**Problem.** A model metal line has assumed width $w=$ 100 nm, thickness $d=$ 50 nm, length $L=$ 200 µm, conductivity $\sigma=$ 2 × 10⁷ S/m and diffusion constant $D=$ 100 cm²/s. Spin-orbit scattering, magnetic impurities and magnetic field are absent. Other phase breaking multiplies interference by $e^{-t/\tau_0}$, with assumed $\tau_0=\tau_1(T_1/T)^3$, $\tau_1=$ 2 ns and $T_1=$ 1 K. Find the weak-localisation correction to the resistance at 0.04 K and 1 K, and the Nyquist dephasing time of a wide film with the same $d$, $\sigma$ and $D$.

**Solution, as notes**

*Premises.* $S=wd$, $e>0$, and $\sigma$ counts both spins. The noise is classical, $k_BT\tau_N/\hbar\gg1$; the elastic time is far below $\tau_N$, and $w,d\ll L_N\ll L$.

*Why long waves drop out.* A loop $x(s)$, $-t/2<s<t/2$, interferes with its reverse $x(-s)$. The phase contains only the voltage between two points $\rho(s)=x(s)-x(-s)$ apart. Its two-sided Johnson spectrum is $2k_BT\,\mathcal R(\rho)$, where $\mathcal R$ is the resistance between them. Gaussian averaging gives

$$e^{-\langle\varphi^2\rangle/2}=\exp\Big[-\frac{e^2k_BT}{\hbar^2}\int_{-t/2}^{t/2}\mathcal R(\rho(s))\,ds\Big].$$

*Where the factors of 2 go.* The integrand is even in $s$. With $u=2|s|$ the integral becomes $\int_0^t\mathcal R\,du$. Both ends of $\rho$ diffuse, so $\langle\rho^2\rangle=4D|s|=2Du$ for free paths: $\rho$ has diffusion constant $D$ in $u$.

*Wire.* Here $\mathcal R=|\rho|/(\sigma S)$. Let $\kappa=e^2k_BT/(\hbar^2\sigma S)$. By the Feynman–Kac theorem the time-integrated return amplitude $G(0)$ follows from

$$-DG''+(\kappa|\rho|+1/\tau_0)G=\delta(\rho).$$

Balancing the first two terms gives

$$L_N=(D/\kappa)^{1/3},\qquad \tau_N=\frac{L_N^2}{D}=\Big(\frac{\hbar^2\sigma S}{e^2k_BT\sqrt D}\Big)^{2/3}.$$

*The source fixes the amplitude.* The decaying solution is $G=A\,\mathrm{Ai}(|\rho|/L_N+x)$, $x=\tau_N/\tau_0$. The unit source requires $-2DG'(0^+)=1$, so $A=-L_N/[2D\,\mathrm{Ai}'(x)]$. The weak-localisation formula $\delta\sigma_{1D}=-(2e^2D/\pi\hbar)G(0)$ then yields

$$\delta\sigma_{1D}=\frac{e^2}{\pi\hbar}L_N\frac{\mathrm{Ai}(x)}{\mathrm{Ai}'(x)}.$$

This is conductivity times area (S m). To first order, $\Delta R/R=-\delta\sigma_{1D}/(\sigma S)$.

The plot below shows $\Delta R/R$ against temperature for the given line, with $w$, $d$, $\sigma$, $D$ and $\tau_1$ fixed, over a range where $\sqrt{D\tau_0}$ stays well below $L$. The full result lies below both single-mechanism curves, approaching the Nyquist curve on the cold side and the curve for other phase breaking on the warm side. These two limits cross near 1.03 K, where neither alone is a good approximation.

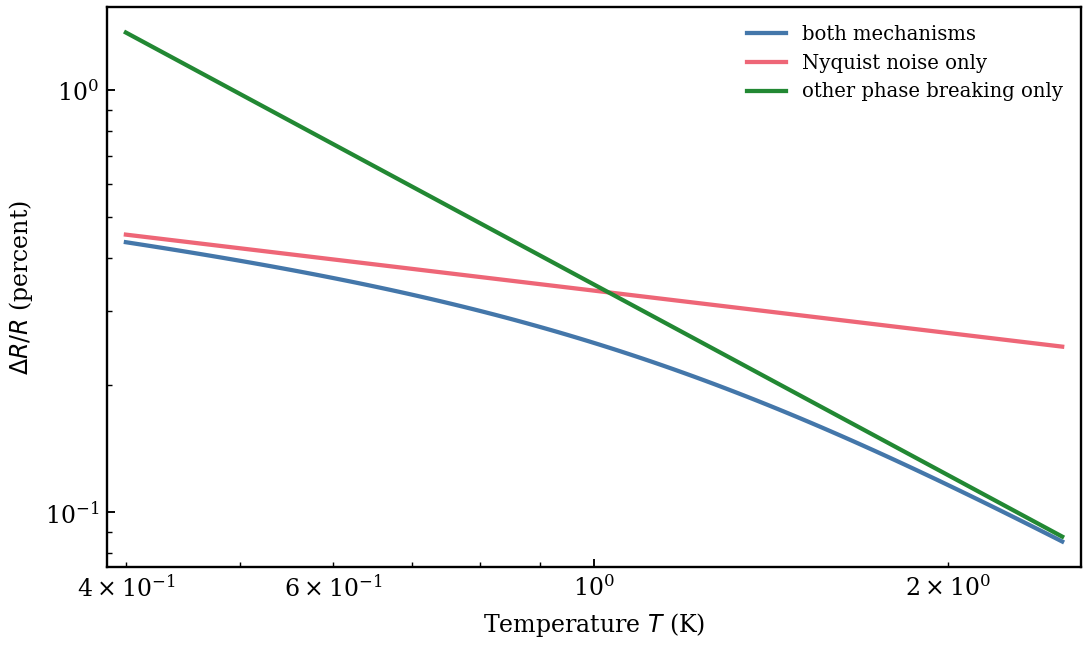

*Numbers.* $\sigma S=$ 1.00 × 10⁻⁷ S m. At 1 K, $\kappa=$ 3.19 × 10¹⁴ m⁻¹ s⁻¹, so $D/\kappa=$ 3.14 × 10⁻¹⁷ m³.

| Quantity | 0.04 K | 1 K |
|---|---|---|
| $L_N$ (µm) | 9.22 | 3.15 |
| $\tau_N$ (ns) | 8.51 | 0.995 |
| $k_BT\tau_N/\hbar$ | 44.5 | 130 |
| $x$ | 2.72 × 10⁻⁴ | 0.497 |
| $\delta\sigma_{1D}$ (S m) | −9.80 × 10⁻¹⁰ | −2.52 × 10⁻¹⁰ |
| $\Delta R/R$ (percent) | 0.980 | 0.252 |

*Film: where the logarithm comes from.* Let $R_\square=1/(\sigma d)$ and $g=h/(e^2R_\square)$. Classical noise is cut off below $L_T=\sqrt{\hbar D/k_BT}$, which acts as a contact radius. Spreading currents give $\mathcal R\simeq(R_\square/\pi)\ln(\rho/L_T)$. Setting $\rho\sim L_\varphi=\sqrt{D\tau_\varphi}$,

$$\frac1{\tau_\varphi}=\frac{k_BT}{\hbar g}\ln y,\qquad y=\frac{k_BT\tau_\varphi}{\hbar},\qquad y\ln y=g.$$

For $g\to\infty$, $\ln y/\ln g\to1$, hence to logarithmic accuracy

$$\frac1{\tau_\varphi}=\frac{k_BT}{\hbar g}\ln g.$$

With $R_\square=$ 1.00 Ω and $g=$ 2.58 × 10⁴, $\tau_\varphi=$ 485 ns at 0.04 K and 19.4 ns at 1 K.